# Where does the Berman–Pickett speed dependence of the collisional width come from, and how does it fix the quadratic coefficient?

## Question

I have two expressions for the collisional half-width of a molecule of mass $m_{\rm a}$ that absorbs while moving at speed $v$ through a buffer gas of molecules of mass $m_{\rm p}$. One is the Berman–Pickett formula for an interaction that falls off as $R^{-s}$,

$$\Gamma(v)=\Gamma_0\,(1+a)^{-p/2}\,M\left(-\frac p2,\frac32,-a\frac{v^2}{v_0^2}\right),\qquad p=\frac{s-3}{s-1},$$

with $a=m_{\rm p}/m_{\rm a}$, $v_0^2=2k_BT/m_{\rm a}$ and $M$ a confluent hypergeometric function. The other is the quadratic form

$$\Gamma_Q(v)=\Gamma_0+\Gamma_2\left(\frac{v^2}{v_0^2}-\frac32\right),\qquad \frac{\Gamma_2}{\Gamma_0}\approx\frac23\,(1-N)\,\frac{a}{1+a},$$

where $N$ is the temperature exponent of the width.

How does the first one follow from the interaction? If I expand it about $v=0$, the coefficient of $v^2/v_0^2$ is proportional to $a(1+a)^{-p/2}$ and not to $a/(1+a)$, so in what sense does the second follow from the first? And what happens for a heavy perturber, say for H₂O in SF₆?

## Answer

The hypergeometric function is the average of the $p$-th power of the relative speed over the perturber velocities. The quadratic form is its least-squares fit with the Maxwell distribution of the absorber as weight, and with that definition of $\Gamma_2$ your approximate relation becomes an equality. The expansion about $v=0$ gives a different, larger coefficient because the width is a concave function of $v^2$.

### 1. Premises and conventions

1. The line is isolated. The absorber is dilute in an ideal gas of perturbers with temperature $T$, pressure $P$ and number density $n=P/k_BT$.
2. The absorber velocity $\mathbf v$ and the perturber velocity $\mathbf u$ are independent and have Maxwell distributions at the temperature $T$.
3. Collisions are binary and statistically independent. Their duration is short compared with $1/\Gamma$ and with the inverse detuning from the line centre (impact approximation).
4. Both partners move on straight classical paths at constant velocity. A collision shifts the phase of the oscillating dipole and leaves its amplitude unchanged.
5. At a separation $R$ the angular frequency of the transition is displaced by $C/\hbar R^s$, with $s>3$. The constant $C$ is the difference between the interaction coefficients of the upper and lower levels, and is the same for all orientations and internal states of the perturber. I take $C>0$; the opposite sign reverses the phase shifts and gives the same width.

The width $\Gamma$ is a half-width at half maximum in angular frequency, so $\Gamma/2\pi$ is the half-width in hertz. Euler's gamma function is written $\Gamma_{\rm E}$, and $(c)_j=c(c+1)\cdots(c+j-1)$ with $(c)_0=1$. Kummer's function is

$$M(A,B,z)=\sum_{j=0}^\infty\frac{(A)_j}{(B)_j}\frac{z^j}{j!}.$$

The Maxwell distribution with most probable speed $v_0$ is

$$f(\mathbf v;v_0)=(\pi v_0^2)^{-3/2}\,e^{-v^2/v_0^2}.\tag{1}$$

Angle brackets denote an average over this distribution of absorber velocities. The substitution $\xi=v/v_0$ gives its moments:

$$\langle v^p\rangle=g_p\,v_0^p,\qquad g_p=\frac4{\sqrt\pi}\int_0^\infty\xi^{p+2}e^{-\xi^2}d\xi=\frac2{\sqrt\pi}\,\Gamma_{\rm E}\left(\frac{p+3}2\right).\tag{2}$$

In particular $g_2=3/2$ and $g_4=15/4$. The perturbers have the distribution $f(\mathbf u;u_0)$ with $u_0^2=2k_BT/m_{\rm p}$. The relative velocity is $\mathbf w=\mathbf v-\mathbf u$, and I use the abbreviations

$$x=\frac v{v_0},\quad y=x^2,\quad w_0^2=v_0^2+u_0^2,\quad a=\frac{v_0^2}{u_0^2},\quad q=\frac{a}{1+a}=\frac{v_0^2}{w_0^2}.\tag{3}$$

### 2. The width as a collision rate

Follow one absorber with velocity $\mathbf v$. Between collisions its dipole oscillates as $e^{-i\omega_vt}$, where $\omega_v$ is the transition frequency including the Doppler shift. By premises 3 and 4, each collision multiplies the dipole by a phase factor $e^{-i\eta}$.

Sort the collisions into classes by perturber velocity and impact parameter $b$. The perturbers in $d^3u$ arrive with the flux $w\,nf(\mathbf u;u_0)\,d^3u$, so they pass through a ring of area $2\pi b\,db$ at the rate

$$dr=n\,f(\mathbf u;u_0)\,d^3u\;w\;2\pi b\,db .$$

Because collisions are independent, the number $l$ of collisions of one class in a time $t$ has a Poisson distribution with mean $t\,dr$. The mean phase factor from that class is

$$\sum_{l=0}^\infty e^{-t\,dr}\frac{(t\,dr)^l}{l!}\,e^{-il\eta}=\exp\left[-t\,dr\,(1-e^{-i\eta})\right].$$

The factors from different classes multiply, so their exponents add. The dipole correlation function for $t\ge0$ is therefore

$$\varphi(t)=e^{-i(\omega_v+\Delta)t-\Gamma t},\qquad \Gamma=\int(1-\cos\eta)\,dr,\qquad\Delta=\int\sin\eta\,dr .$$

The line profile of this velocity class is its Fourier transform,

$$\frac1\pi\,{\rm Re}\int_0^\infty e^{i\omega t}\varphi(t)\,dt=\frac{\Gamma/\pi}{(\omega-\omega_v-\Delta)^2+\Gamma^2},$$

a Lorentzian with half-width $\Gamma$ and shift $\Delta$. Inserting $dr$ gives

$$\Gamma(v)=n\int f(\mathbf u;u_0)\,\kappa(|\mathbf v-\mathbf u|)\,d^3u,\tag{4}$$

where the rate coefficient $\kappa$ and the broadening cross section $\sigma$ are

$$\kappa(w)=w\,\sigma(w),\qquad\sigma(w)=\int_0^\infty(1-\cos\eta)\,2\pi b\,db .$$

The perturber distribution is isotropic, so $\Gamma$ does not depend on the direction of $\mathbf v$.

### 3. The power law for the rate

On a straight path $R^2=b^2+w^2t^2$. Integrating the frequency displacement of premise 5 over the collision, with $\tau=wt/b$, gives

$$\eta=\frac C\hbar\int_{-\infty}^\infty\frac{dt}{(b^2+w^2t^2)^{s/2}}=\frac{A_sC}{\hbar\,w\,b^{s-1}},$$

$$A_s=\int_{-\infty}^\infty\frac{d\tau}{(1+\tau^2)^{s/2}}=\sqrt\pi\,\frac{\Gamma_{\rm E}\big((s-1)/2\big)}{\Gamma_{\rm E}(s/2)} .$$

The last integral becomes Euler's beta integral when $1/(1+\tau^2)$ is taken as the variable. Define the Weisskopf radius $b_W$ as the impact parameter at which the phase shift is one radian:

$$\eta=\left(\frac{b_W}b\right)^{s-1},\qquad b_W(w)=\left(\frac{A_sC}{\hbar w}\right)^{1/(s-1)}.\tag{5}$$

At large $b$ the integrand of the shift falls as $b^{2-s}$ and that of the width as $b^{3-2s}$, so both integrals converge for $s>3$.

Now use $\eta$ as the integration variable in $\sigma$. With $\nu=2/(s-1)$, which lies between 0 and 1, we have $b^2=b_W^2\eta^{-\nu}$ and $2\pi b\,|db|=\pi b_W^2\,\nu\,\eta^{-\nu-1}d\eta$. Hence

$$\sigma=\pi b_W^2\,\nu\int_0^\infty(1-\cos\eta)\,\eta^{-\nu-1}d\eta=\pi b_W^2\int_0^\infty\eta^{-\nu}\sin\eta\,d\eta .$$

The second form follows by parts, since $(1-\cos\eta)\,\eta^{-\nu}$ vanishes at both ends. Put $p=1-\nu$. The remaining integral is the Mellin transform of the sine, equal to $\Gamma_{\rm E}(p)\sin(\pi p/2)$ for $0<p<1$, and so

$$\sigma(w)=\pi\,b_W^2(w)\,\Gamma_{\rm E}(p)\sin\frac{\pi p}2.\tag{6}$$

By (5), $b_W^2$ is proportional to $w^{-\nu}$. The flux contributes one more power of $w$, which leaves

$$\kappa(w)=K\,w^p,\qquad p=1-\frac2{s-1}=\frac{s-3}{s-1},\tag{7}$$

with $K=\pi\,\Gamma_{\rm E}(p)\sin(\pi p/2)\,(A_sC/\hbar)^\nu$ independent of speed and temperature.

### 4. The average over perturber velocities

In (4), change the integration variable from $\mathbf u$ to $\mathbf w$ at fixed $\mathbf v$. The Jacobian has modulus one, and $u^2=v^2+w^2-2vw\cos\theta$, where $\theta$ is the angle between $\mathbf v$ and $\mathbf w$. With $\zeta=v/u_0$ and $\xi=w/u_0$,

$$\Gamma(v)=nKu_0^p\,\frac{2\pi}{\pi^{3/2}}\,e^{-\zeta^2}\int_0^\infty d\xi\;\xi^{p+2}e^{-\xi^2}\int_{-1}^1e^{2\zeta\xi\cos\theta}\,d(\cos\theta).$$

The angular integral equals $\sinh(2\zeta\xi)/\zeta\xi$, so

$$\Gamma(v)=nKu_0^p\,\frac4{\sqrt\pi}\,e^{-\zeta^2}\int_0^\infty\xi^{p+2}e^{-\xi^2}\,\frac{\sinh2\zeta\xi}{2\zeta\xi}\,d\xi.\tag{8}$$

Expand the hyperbolic sine. Separating the even and odd factors of the factorial gives $(2j+1)!=4^j\,j!\,(3/2)_j$, and therefore

$$\frac{\sinh2\zeta\xi}{2\zeta\xi}=\sum_{j=0}^\infty\frac{(2\zeta\xi)^{2j}}{(2j+1)!}=\sum_{j=0}^\infty\frac{\zeta^{2j}\,\xi^{2j}}{j!\,(3/2)_j}.$$

All terms are positive, so the monotone convergence theorem allows integration term by term. By (2) and the recurrence of the gamma function, each term contains

$$\frac4{\sqrt\pi}\int_0^\infty\xi^{p+2+2j}e^{-\xi^2}d\xi=g_{p+2j}=g_p\left(\frac{p+3}2\right)_j .$$

What remains of the sum is the series that defines Kummer's function:

$$\Gamma(v)=nKg_pu_0^p\;e^{-\zeta^2}M\left(\frac{p+3}2,\frac32,\zeta^2\right).$$

Kummer's transformation, $e^{-z}M(A,B,z)=M(B-A,B,-z)$, absorbs the exponential. Here $B-A=-p/2$, so

$$\Gamma(v)=nKg_pu_0^p\;M\left(-\frac p2,\frac32,-\frac{v^2}{u_0^2}\right).\tag{9}$$

Since $M(A,B,0)=1$, the factor in front is the width of an absorber at rest.

### 5. The thermal mean and the prefactor

Define $\Gamma_0=\langle\Gamma(v)\rangle$. This is an average of $n\kappa(w)$ over both $\mathbf v$ and $\mathbf u$. Each Cartesian component of $\mathbf w$ is the difference of two independent Gaussian variables with zero mean and variances $v_0^2/2$ and $u_0^2/2$. It is therefore Gaussian with variance $w_0^2/2$, which means that $\mathbf w$ has the distribution $f(\mathbf w;w_0)$. For any rate coefficient whose average exists,

$$\Gamma_0=n\,\Phi(w_0^2),\qquad\Phi(w_0^2)=\int f(\mathbf w;w_0)\,\kappa(w)\,d^3w.\tag{10}$$

This argument holds for arbitrary positive $v_0$ and $u_0$, so the two can be varied independently in (10). For the power law, (2) gives

$$\Gamma_0=nKg_pw_0^p=g_p\,n\,w_0\,\sigma(w_0).\tag{11}$$

Divide (9) by (11). From (3), $u_0^2/w_0^2=1/(1+a)$ and $v^2/u_0^2=a\,v^2/v_0^2$, and we arrive at the Berman–Pickett formula:

$$\boxed{\Gamma(v)=\Gamma_0\,(1+a)^{-p/2}\,M\left(-\frac p2,\frac32,-a\frac{v^2}{v_0^2}\right)}\tag{12}$$

It holds under premises 1 to 5. The prefactor $(1+a)^{-p/2}$ is the ratio of the width at rest to the mean width. The strength $C$ and the density $n$ have cancelled from $\Gamma(v)/\Gamma_0$, which as a function of $v/v_0$ is fixed by $p$ and $a$.

### 6. Shape of the curve and the mass limits

Differentiating the series for $M$ term by term gives $dM(A,B,z)/dz=(A/B)\,M(A+1,B+1,z)$. The slope of $\Gamma/\Gamma_0$ with respect to $y=v^2/v_0^2$ is thus

$$S(y)=\frac1{\Gamma_0}\frac{d\Gamma}{dy}=\frac{pa}3\,(1+a)^{-p/2}\,M\left(1-\frac p2,\frac52,-ay\right),\tag{13}$$

and a second differentiation gives

$$\frac{dS}{dy}=-\frac{p(2-p)\,a^2}{15}\,(1+a)^{-p/2}\,M\left(2-\frac p2,\frac72,-ay\right).$$

Kummer's transformation turns these two functions $M$ into $e^{-ay}M\big((p+3)/2,B,ay\big)$ with $B=5/2$ and $B=7/2$, and both series have positive terms. For $0<p<1$ the width therefore increases with speed and is strictly concave in $y$. The coefficient that you found is $S(0)=(pa/3)(1+a)^{-p/2}$, the largest slope on the curve.

For a light perturber, $a\to0$ at fixed $x$, both the prefactor and $M$ in (12) tend to one, and the speed dependence disappears.

For a heavy perturber, start from the triangle inequality and from $(c+d)^p\le c^p+d^p$, valid for $c,d\ge0$ and $0<p\le1$. Together they give

$$\big|\,|\mathbf v-\mathbf u|^p-v^p\,\big|\le u^p .$$

Average this over $\mathbf u$, which turns the right side into $g_pu_0^p$, and divide by $g_pw_0^p$:

$$\left|\frac{\Gamma(v)}{\Gamma_0}-\frac{q^{p/2}x^p}{g_p}\right|\le(1+a)^{-p/2}.\tag{14}$$

As $a\to\infty$ the right side vanishes and $q\to1$, so

$$\frac{\Gamma(v)}{\Gamma_0}\to\frac{x^p}{g_p}.\tag{15}$$

In this limit the perturbers are effectively at rest, and the width follows the power law (7) with the absorber's own speed in place of the relative speed. The bound (14) is attained at $v=0$, where the limit is approached as $a^{-p/2}$.

### 7. The quadratic form

From (2), $\langle y\rangle=3/2$ and $\langle(y-3/2)^2\rangle=15/4-9/4=3/2$. Choose two constants $c_0$ and $c_1$ to minimise the mean square deviation

$$\Big\langle\big[\Gamma-c_0-c_1(y-\tfrac32)\big]^2\Big\rangle .$$

Set the derivatives with respect to $c_0$ and $c_1$ to zero. The two equations decouple because $\langle y-3/2\rangle=0$. The first gives $c_0=\Gamma_0$, so the fit has the same thermal mean as the full curve. The second gives the coefficient that I take as the definition of $\Gamma_2$:

$$\Gamma_2=c_1=\frac23\,\big\langle\Gamma\,(y-\tfrac32)\big\rangle.\tag{16}$$

To evaluate this average, differentiate (1) with respect to $v_0^2$ at fixed $\mathbf v$:

$$v_0^2\,\frac{\partial f(\mathbf v;v_0)}{\partial(v_0^2)}=\left(y-\frac32\right)f(\mathbf v;v_0).$$

The function $\Gamma(v)$ in (4) contains $u_0$ but not $v_0$. If $\kappa$ is bounded by a polynomial in $w$, as (7) is, the Gaussian weight allows the derivative to be taken outside the integral. Then (10), differentiated at fixed $u_0$ and $n$, gives

$$\big\langle\Gamma\,(y-\tfrac32)\big\rangle=v_0^2\,\frac{\partial}{\partial(v_0^2)}\,n\,\Phi(v_0^2+u_0^2)=q\,\Gamma_0\,\frac{w_0^2\,\Phi'(w_0^2)}{\Phi(w_0^2)} .$$

The same logarithmic derivative of $\Phi$ governs the temperature dependence. Define $N$ as the exponent of the mean width **at constant pressure**, so that a constant $N$ means $\Gamma_0\propto T^{-N}$. Since $n\propto1/T$ and $w_0^2\propto T$, and since $\kappa(w)$ does not contain $T$, equation (10) gives

$$N=-\left(\frac{\partial\ln\Gamma_0}{\partial\ln T}\right)_P=1-\frac{w_0^2\,\Phi'(w_0^2)}{\Phi(w_0^2)}.\tag{17}$$

Eliminating $\Phi$ between the last two equations and using (16),

$$\boxed{\frac{\Gamma_2}{\Gamma_0}=\frac23\,(1-N)\,\frac a{1+a}}\tag{18}$$

The power law was not used in this step. Equation (18) holds under premises 1 to 4 for any positive, polynomially bounded $\kappa(w)$ that is independent of temperature, with $N$ the local exponent (17). The factor $2/3$ is the inverse variance of $y$. The factor $1-N$ is the logarithmic response of the mean rate coefficient to the mean square relative speed, and $a/(1+a)$ is the absorber's share of that mean square.

For the power law, $\Phi\propto(w_0^2)^{p/2}$, so

$$N=1-\frac p2=\frac{s+1}{2(s-1)},\qquad\frac{\Gamma_2}{\Gamma_0}=\frac{p\,q}3.\tag{19}$$

As $s$ runs from 3 to infinity, $N$ falls from 1 to $1/2$, and the heavy-perturber value $p/3$ of $\Gamma_2/\Gamma_0$ rises from 0 to $1/3$. The smallest value of the quadratic form is $\Gamma_Q(0)=\Gamma_0(1-pq/2)$, which exceeds $\Gamma_0/2$, so the fitted width is positive at every speed.

Now compare with your expansion. In terms of $y$ the Maxwell weight is $(2/\sqrt\pi)\,y^{1/2}e^{-y}dy$, and $(y-3/2)\,y^{1/2}e^{-y}$ is the derivative of $-y^{3/2}e^{-y}$. Integrating (16) by parts, with vanishing boundary terms, yields

$$\frac{\Gamma_2}{\Gamma_0}=\frac{\langle y\,S(y)\rangle}{\langle y\rangle}.\tag{20}$$

So $\Gamma_2/\Gamma_0$ is a weighted mean of the local slope over the thermal distribution. Because $S$ decreases, this mean lies below $S(0)$. For $a\to\infty$ the slope $S(0)$ diverges as $a^{1-p/2}$, while $\Gamma_2/\Gamma_0$ tends to $p/3$.

### 8. What the quadratic form leaves out

The functions 1 and $3/2-y$ are the first two generalised Laguerre polynomials $L_j(y)\equiv L_j^{(1/2)}(y)$. These polynomials form a complete orthogonal set for the Maxwell weight, with

$$\langle L_jL_k\rangle=\delta_{jk}\,\frac{(3/2)_j}{j!},\qquad\sum_{j=0}^\infty z^jL_j(y)=(1-z)^{-3/2}\,e^{-yz/(1-z)}\quad(|z|<1).$$

Multiplying $f(\mathbf v;v_0)$ by this generating function gives a normalised Maxwell distribution with $v_0^2$ replaced by $(1-z)v_0^2$. That replacement changes $w_0^2$ into $w_0^2(1-qz)$. Equation (11) and the binomial series then give

$$\sum_{j=0}^\infty z^j\,\langle\Gamma L_j\rangle=\Gamma_0\,(1-qz)^{p/2}=\Gamma_0\sum_{j=0}^\infty\frac{(-p/2)_j}{j!}\,q^jz^j .$$

Compare powers of $z$ and divide each $\langle\Gamma L_j\rangle$ by $\langle L_j^2\rangle$ to obtain the expansion coefficients:

$$\frac{\Gamma(v)}{\Gamma_0}=\sum_{j=0}^\infty\frac{(-p/2)_j}{(3/2)_j}\,q^j\,L_j(y).\tag{21}$$

The series converges in the mean square, because (14) shows that $\langle\Gamma^2\rangle$ is finite. Its terms with $j=0$ and $j=1$ add up to $1+(pq/3)(y-3/2)$, which is $\Gamma_Q/\Gamma_0$ with the coefficient (19). By Parseval's identity, the other terms give the root-mean-square error $\varepsilon$ of the quadratic form in units of $\Gamma_0$:

$$\varepsilon^2=\frac{\langle(\Gamma-\Gamma_Q)^2\rangle}{\Gamma_0^2}=\sum_{j=2}^\infty\frac{[(-p/2)_j]^2}{(3/2)_j\,j!}\,q^{2j}={}_2F_1\left(-\frac p2,-\frac p2;\frac32;q^2\right)-1-\frac{p^2q^2}6.\tag{22}$$

Here ${}_2F_1$ is Gauss's hypergeometric function, whose series is the same sum started at $j=0$. The variance of $\Gamma/\Gamma_0$ is $p^2q^2/6+\varepsilon^2$, and the first of these two parts is the variance that the quadratic form reproduces.

Every term of (22) increases with $q$, so at a given $p$ the error is largest in the heavy-perturber limit. Gauss's summation theorem, which applies because $3/2+p>0$, evaluates the function at $q=1$:

$$\varepsilon^2<\varepsilon_\infty^2=\frac{g_{2p}}{g_p^2}-1-\frac{p^2}6.\tag{23}$$

The sign of the error follows from concavity. The difference $\Gamma-\Gamma_Q$ is orthogonal to every linear function of $y$. It must change sign, since its mean is zero. If it changed sign at a single point $y_1$, its product with $y-y_1$ would have one sign and could not average to zero, so there are at least two zeros. A strictly concave function has at most two. Hence the curves cross twice, and the quadratic form is too large at low and at high speeds and too small in between.

### 9. Numerical illustration: H₂O in SF₆

Take $m_{\rm a}=$ 18 amu for H₂O and $m_{\rm p}=$ 146 amu for SF₆, at $T=$ 300 K and $P=$ 10000 Pa. For the interaction I assume a model with $s=$ 6 and $C=$ 50 $E_{\rm h}a_{\rm B}^6$, where $E_{\rm h}$ is the hartree and $a_{\rm B}$ the Bohr radius. All widths and exponents below belong to this model and are not measured properties of the gas mixture.

The masses give $a=$ 8.11 and $q=$ 0.890. The most probable speeds are $v_0=$ 526 m/s, $u_0=$ 185 m/s and $w_0=$ 558 m/s. By (7) and (19), the assumed $s$ gives $p=$ 0.6 and $N=$ 0.7, and (2) gives $g_p=$ 1.051.

From (5) and (6), $b_W(w_0)=$ 0.626 nm and $\sigma(w_0)=$ 1.48 nm². With $n=$ 2.41 × 10²⁴ m⁻³, equation (11) yields $\Gamma_0/2\pi=$ 334 MHz. The collision duration $b_W/w_0$ multiplied by $\Gamma_0$ is 0.0024, and $nb_W^3$ is 5.9 × 10⁻⁴. Both are small compared with one, as premise 3 requires.

The table compares the three forms of $\Gamma(v)/\Gamma_0$.

| $v/v_0$ | Berman–Pickett, (12) | Quadratic form, (19) | Limit $a\to\infty$, (15) |
|---|---|---|---|
| 0 | 0.515 | 0.733 | 0 |
| 1/2 | 0.680 | 0.777 | 0.628 |
| 1 | 0.946 | 0.911 | 0.952 |
| 3/2 | 1.187 | 1.134 | 1.214 |
| 2 | 1.403 | 1.445 | 1.442 |
| 3 | 1.782 | 2.335 | 1.839 |

The quadratic form crosses the Berman–Pickett curve at $v/v_0=$ 0.822 and 1.84. By (22) its root-mean-square error is 7.0 % of $\Gamma_0$, below the bound of 9.5 % from (23), and it reproduces 91 % of the variance of the width.

The absorber speed $v/v_0$ runs from 0 to 3 in the plot of the three forms of $\Gamma(v)/\Gamma_0$, with $a=$ 8.11 and $p=$ 0.6 held fixed. The quadratic form lies below the Berman–Pickett curve between the two marked crossings and above it outside them, with an excess that grows rapidly at high speed. The heavy-perturber limit stays close to the full curve for $v\gtrsim v_0$, but falls to zero at rest, where the full width is still 0.515 $\Gamma_0$.

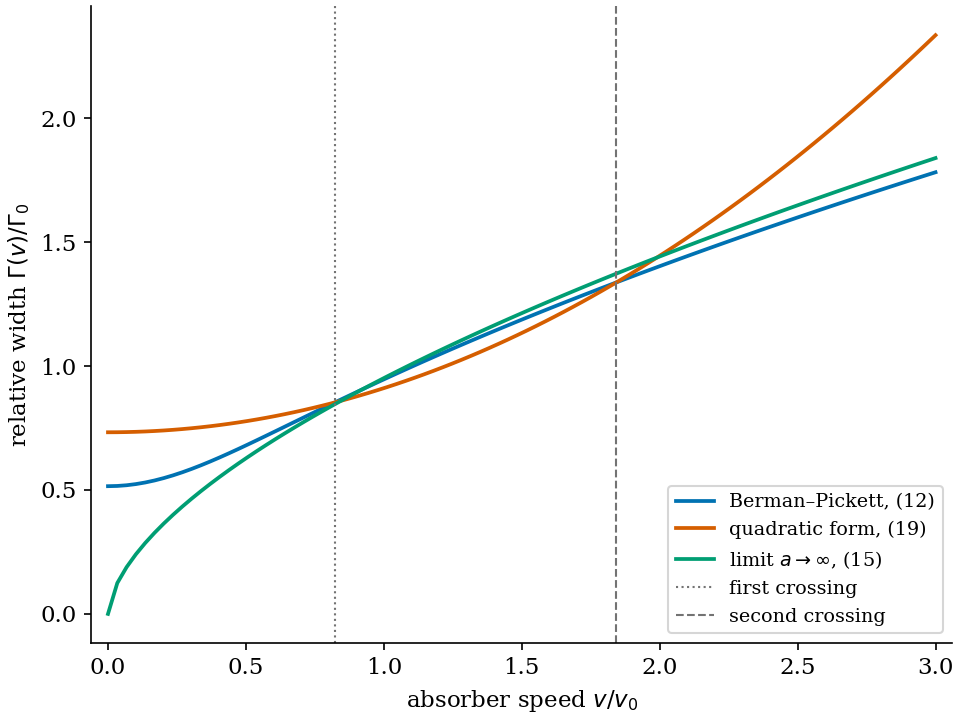

Equation (18) gives $\Gamma_2/\Gamma_0=$ 0.178, that is $\Gamma_2/2\pi=$ 59.4 MHz. The tangents from (13) are both steeper: $S(3/2)=$ 0.198 at the mean square speed, and $S(0)=$ 0.836 for the expansion about $v=0$.

For the masses of H₂O and SF₆, the ratio $\Gamma_2/\Gamma_0$ has thus reached 89 % of its heavy-perturber limit $p/3=$ 0.2. The width of an absorber at rest, which vanishes in that limit, is still 52 % of the mean width, because it falls as $(1+a)^{-p/2}$, whereas the relative shortfall of $\Gamma_2/\Gamma_0$ falls as $(1+a)^{-1}$.